Watson's centrifugal-distortion dipole of nonpolar molecules: SiH₄

A molecule with no dipole at equilibrium can acquire one by rotating: rotation displaces the nuclei, and a displacement along an infrared-active mode carries a dipole. We derive this dipole by quantum perturbation theory and, separately, from the classical energy in an electric field, then evaluate it for a model of SiH₄.

1. Conventions and result

The indices a, b, c run over the body-fixed (Eckart) axes x, y, z. Angular momentum is in units of ħ. Mode k has the dimensionless coordinate q_k and momentum p_k, with [q_k, p_k] = i, and the quantum w_k = ħω_k. Each component of a degenerate mode has its own k.

With I the inertia tensor, B^(bc) = (ħ²/2)(I⁻¹)_bc is an energy. We keep it and the dipole to first order in the displacements:

  B^(bc) = B_e^(bc) + Σ_k B_k^(bc) q_k
  μ_a = Σ_k μ_ak q_k,  μ_ak = ∂μ_a/∂q_k

A spherical top has B_e^(bc) = B δ_bc. Sums over b and c include both orders.

The result to be derived is that rotation shifts each mode by

  δq_k = −A_k/w_k,  A_k = Σ_bc B_k^(bc) J_b J_c   (1)

and produces the effective dipole

  μ_a = Σ_bc θ_a^(bc) J_b J_c,  θ_a^(bc) = −Σ_k B_k^(bc) μ_ak/w_k   (2)

The coefficient θ_a^(bc) is a polar third-rank tensor, symmetric in b and c and invariant under the point group. Inversion reverses its sign, so it vanishes for a centrosymmetric molecule.

For T_d, put x, y, z along the three S₄ axes. The twofold rotations remove every component with a repeated index. The threefold rotations make the rest equal, and the S₄ operation (x, y, z) → (y, −x, −z) leaves them unchanged. One parameter, θ = θ_z^(xy), remains:

  μ_z = θ(J_x J_y + J_y J_x), and cyclically for μ_x and μ_y   (3)

2. Route 1: perturbed wavefunctions

Take H = H₀ + V, with

  H₀ = Σ_k (w_k/2)(p_k² + q_k²) + Σ_bc B_e^(bc) J_b J_c
  V = Σ_k q_k A_k

Write |0, ρ⟩ for the vibrational ground state with rotational state ρ of energy ε_ρ. The operator q_k connects the ground state to the one-quantum state 1_k alone, with ⟨1_k|q_k|0⟩ = 1/√2. The first-order state is therefore

  |ψ_ρ⟩ = |0, ρ⟩ − Σ_k Σ_σ |1_k, σ⟩ ⟨σ|A_k|ρ⟩ / [√2 (w_k + ε_σ − ε_ρ)]

In a spherical top A_k commutes with the rotational energy, so ε_σ = ε_ρ in every nonzero term. For other rotors we assume |ε_σ − ε_ρ| ≪ w_k and drop the difference. Completeness of the states σ then gives

  |ψ_ρ⟩ = |0⟩|ρ⟩ − Σ_k |1_k⟩ A_k|ρ⟩/(√2 w_k)

The expectation value of q_k has two equal cross terms, which add to −⟨ρ|A_k|ρ⟩/w_k. This is (1).

Light couples to the dipole along the laboratory axes α = X, Y, Z. That dipole is D_α = Σ_ak λ_αa μ_ak q_k, where the direction cosines λ_αa do not commute with J_b. In ⟨ψ_σ|D_α|ψ_ρ⟩ the zeroth-order term vanishes, the correction to the ket puts A_k to the right of λ_αa, and the correction to the bra puts it to the left:

  ⟨ψ_σ|D_α|ψ_ρ⟩ = −Σ_ak (μ_ak/2w_k) ⟨σ|λ_αa A_k + A_k λ_αa|ρ⟩

Inserting A_k shows that the rotational states see the operator

  D_α(eff) = ½ Σ_abc θ_a^(bc) (λ_αa J_b J_c + J_b J_c λ_αa)   (4)

This is the dipole (2), projected on a laboratory axis in symmetrized order.

Line strength in T_d. The commutator of J_b with λ_αa is antisymmetric in a and b, while the T_d tensor is symmetric in all three indices. The two orderings in (4) are thus equal.

Define S(J) as the sum of |⟨J+1, K′, M′|D_α(eff)|J, K, M⟩|² over α and all states of both levels. Here K and M are the body and laboratory projections, and each rotational state counts once, without nuclear-spin weights. The sum is unchanged by mixing of states within a level.

By the Wigner–Eckart theorem, a matrix element of λ_αa factorizes into an M part and a K part n_a. The squared M part sums to 2·J + 1. The body-fixed matrices obey [J_x, J_y] = −iJ_z and are complex conjugates of the ordinary ones. Conjugation changes no squared modulus, so we use the ordinary ones. With J_± = J_x ± iJ_y, n_± = n_x ± in_y and N = (J+1)(2·J+1),

  ⟨J, K±1|J_±|J, K⟩ = √[(J∓K)(J±K+1)]
  ⟨J+1, K|n_z|J, K⟩ = √[((J+1)² − K²)/N]
  ⟨J+1, K±1|n_±|J, K⟩ = ∓√[(J±K+1)(J±K+2)/N]

The K part of (4) is

  T = (θ/2i)[n_z J_+² + n_+(J_+ J_z + J_z J_+) − n_z J_−² − n_−(J_− J_z + J_z J_−)]

Let P_K = (J−K)(J+K+1)(J+K+2)(J+K+3). For K → K+2 the first two terms in the bracket give (J−K−1)√(P_K/N) and −(2·K+1)√(P_K/N), so

  ⟨J+1, K+2|T|J, K⟩ = (θ/2i)(J − 3·K − 2)√(P_K/N)

The elements with K → K−2 contribute an equal sum of squares. Summing over K from −J to J gives

  S(J) = [θ²/(2(J+1))] Σ_K (J − 3·K − 2)² P_K
    = (2/35) θ² J(J+2)(2·J−1)(2·J+1)(2·J+3)(2·J+5)   (5)

The lower level has (2·J+1)² states, so the strength per state is

  s(J) = S(J)/(2·J+1)² → (8/35) θ² J⁴ at large J   (6)

3. Route 2: classical energy in an electric field

Describe the shape by any complete set of independent internal displacements ξ_i. The potential is ½ ξᵀFξ, with F positive definite. Write d_ai = ∂μ_a/∂ξ_i and β_i^(bc) = ∂B^(bc)/∂ξ_i.

A fixed shape turning with angular velocity Ω has ħJ = IΩ and kinetic energy ½ Ω·IΩ = Σ_bc B^(bc) J_b J_c. Minus the derivative of this energy with respect to ξ_i at fixed J is ½ Ω·(∂I/∂ξ_i)Ω, the centrifugal force. The shape in which the forces balance thus minimizes the total energy at fixed J.

Apply a weak electric field with body-fixed components E_a. With W₀ the rigid-rotor energy, the total is

  W = W₀ + ½ ξᵀFξ + gᵀξ − φᵀξ
  g_i = Σ_bc β_i^(bc) J_b J_c,  φ_i = Σ_a E_a d_ai

Assume that the shape follows the minimum as the molecule turns. Then

  ξ = F⁻¹(φ − g)
  W_min = W₀ − ½ (φ − g)ᵀF⁻¹(φ − g)

Because W is stationary in ξ, the dipole equals −∂W_min/∂E_a. At zero field this derivative comes from the cross term φᵀF⁻¹g. The dipole is therefore quadratic in J, with coefficients

  θ_a^(bc) = −Σ_ij d_ai (F⁻¹)_ij β_j^(bc)   (7)

The same cross term can be read in reverse. The field displaces the nuclei by F⁻¹φ and so alters the rotational constants, which gives θ_a^(bc) = −∂B^(bc)/∂E_a.

To compare with (2), pass to normal coordinates by ξ = Lq, where LᵀFL is diagonal with entries w_k. Then

  (F⁻¹)_ij = Σ_k L_ik L_jk/w_k

The chain rule gives Σ_i d_ai L_ik = μ_ak and Σ_j β_j^(bc) L_jk = B_k^(bc), so (7) becomes (2). At zero field, q = −L⁻¹F⁻¹g becomes (1).

Line strength in T_d. Let e be the unit vector along the angular momentum and J its length. The dipole (3) has μ_z = 2θJ² e_x e_y, and its component along e is 6θJ² e_x e_y e_z. Averages over the sphere are ⟨e_x² e_y²⟩ = 1/15 and ⟨e_x² e_y² e_z²⟩ = 1/105. Hence

  ⟨μ²⟩ = (4/5) θ²J⁴
  ⟨μ∥²⟩ = (12/35) θ²J⁴
  ⟨μ⊥²⟩ = (16/35) θ²J⁴

A rigid spherical top turns uniformly about e, so μ∥ is static and μ⊥ rotates. By the correspondence principle, the positive- and negative-frequency parts of μ⊥ belong to J → J+1 and J → J−1, and each carries half of its mean square. The strength per state for J → J+1 is (8/35) θ²J⁴, in agreement with (6).

4. A model of SiH₄

Place four H atoms at (r/√3)(σ_x, σ_y, σ_z) relative to Si, with each σ = ±1 and σ_x σ_y σ_z = +1. This choice of axes fixes the sign of θ. The equilibrium moment of inertia is I₀ = 8m_H r²/3, and B = ħ²/(2I₀).

Give each H a fixed charge −Q and Si the charge +4Q. For the four bonds and six angles γ take the potential

  U = ½ f_r Σ(δr)² + ½ f_γ r² Σ(δγ)²

The vibrations span A₁ + E + 2T₂, so two coordinates transform like z. Choose them as u and v, with each H displaced relative to Si by (uσ_y, uσ_x, v).

Each bond changes by σ_z(2u + v)/√3. The angle between the two bonds with σ_z = +1 changes by r δγ = √(8/3)(u − v), the opposite angle by the negative of this, and the other four are unchanged to first order. Thus

  U = (2/3) f_r (2u + v)² + (8/3) f_γ (u − v)²

Inverting the matrix of second derivatives gives (F⁻¹)_uv = [1/f_r − 1/(2f_γ)]/12.

The dipole is μ_z = −4Qv. The inertia tensor acquires I_xy = −8m_H r u/√3, so B^(xy) = −B I_xy/I₀ = √3 Bu/r. Equation (7) yields

  θ = [BQ/(√3 r)] [1/f_r − 1/(2f_γ)]   (8)

Stretching and bending enter with opposite signs. At fixed geometry, charges and force constants, θ is proportional to 1/m_H and independent of the central mass.

Take m_H = 1.008 amu and m_Si = 27.98 amu. The assumed model parameters are r = 1.5 Å, f_r = 300 N/m, f_γ = 25 N/m and Q = 0.25 elementary charges. The model then has B/hc = 2.79 cm⁻¹ and θ = −4.27 × 10⁻⁵ D.

To evaluate (2) instead, diagonalize U together with the kinetic energy 4m_H(du/dt)² + ½m′(dv/dt)², where m′ = 4m_H m_Si/(m_Si + 4m_H). The mass-weighted normal coordinates are √(ħ/ω_k) q_k, with signs chosen to make μ_zk positive.

  Lower T₂ mode, w/hc = 958 cm⁻¹:
  μ_zk = 0.379 D, B_k^(xy)/hc = 0.130 cm⁻¹, contribution to θ = −5.16 × 10⁻⁵ D

  Upper T₂ mode, w/hc = 2300 cm⁻¹:
  μ_zk = 0.190 D, B_k^(xy)/hc = −0.108 cm⁻¹, contribution to θ = 8.94 × 10⁻⁶ D

The contributions add to −4.27 × 10⁻⁵ D, the value from (8), and the lower mode gives the larger one in magnitude.

In the rigid-rotor spectrum, J → J+1 lies at 2B(J+1). For J = 10 the model places it at 61.3 cm⁻¹, with transition dipole √s = 0.00255 D. For J = 20 the values are 117 cm⁻¹ and 0.00918 D. All these numbers belong to the model, not to real silane.

The quantum transition dipole √s from (5) is compared with the classical value √(8/35) |θ|J² of Route 2, both for the model's θ = −4.27 × 10⁻⁵ D and with J drawn as a continuous variable. The quantum curve lies above the classical one and approaches it as J grows. Their ratio is 1.25 at J = 10 and 1.12 at J = 20.

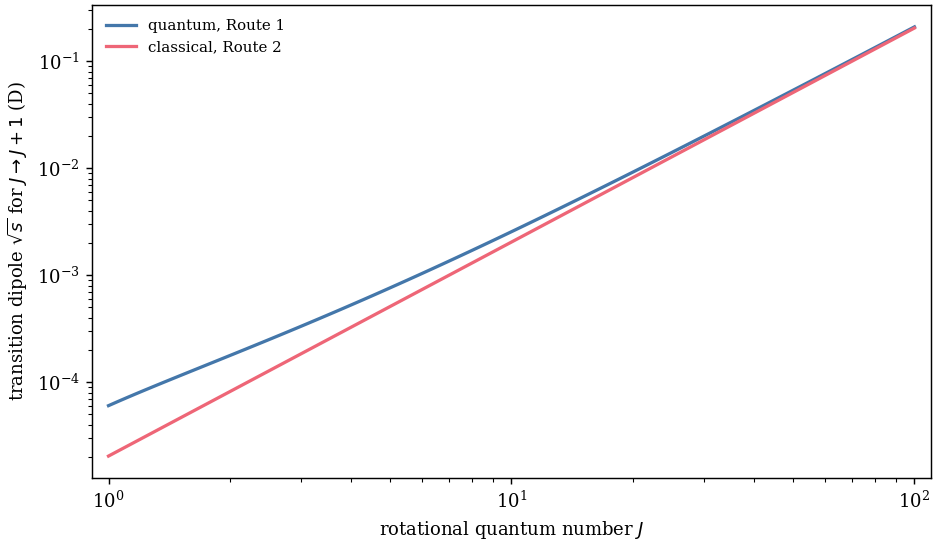

5. What each route assumes

Both routes assume one nondegenerate Born–Oppenheimer electronic state, zero equilibrium dipole, a harmonic potential, and a dipole and inverse inertia tensor linear in the displacements. The strength formulas also assume T_d symmetry and equal weight for all rotational states of a level.

Route 1 assumes the vibrational ground state and matrix elements of A_k small compared with w_k, so that first order in V suffices. For rotors other than spherical tops, it also assumes rotational energy differences small compared with w_k. Its Hamiltonian omits Coriolis coupling. A Coriolis term bilinear in q and p changes the number of quanta by zero or two, so it adds nothing at first order to a dipole linear in q. This route fixes the operator ordering (4) and gives the strength (5) at finite J.

Route 2 treats the components of J as commuting numbers. It assumes that the shape follows the energy minimum without vibrating, which requires J and the field to change slowly in the body frame compared with every ω_k. Its line strength assumes J ≫ 1 and rigid-rotor motion. It needs neither wavefunctions nor normal modes: equation (7) gives θ from the inertia tensor, the force constants and the dipole derivatives in any internal coordinates.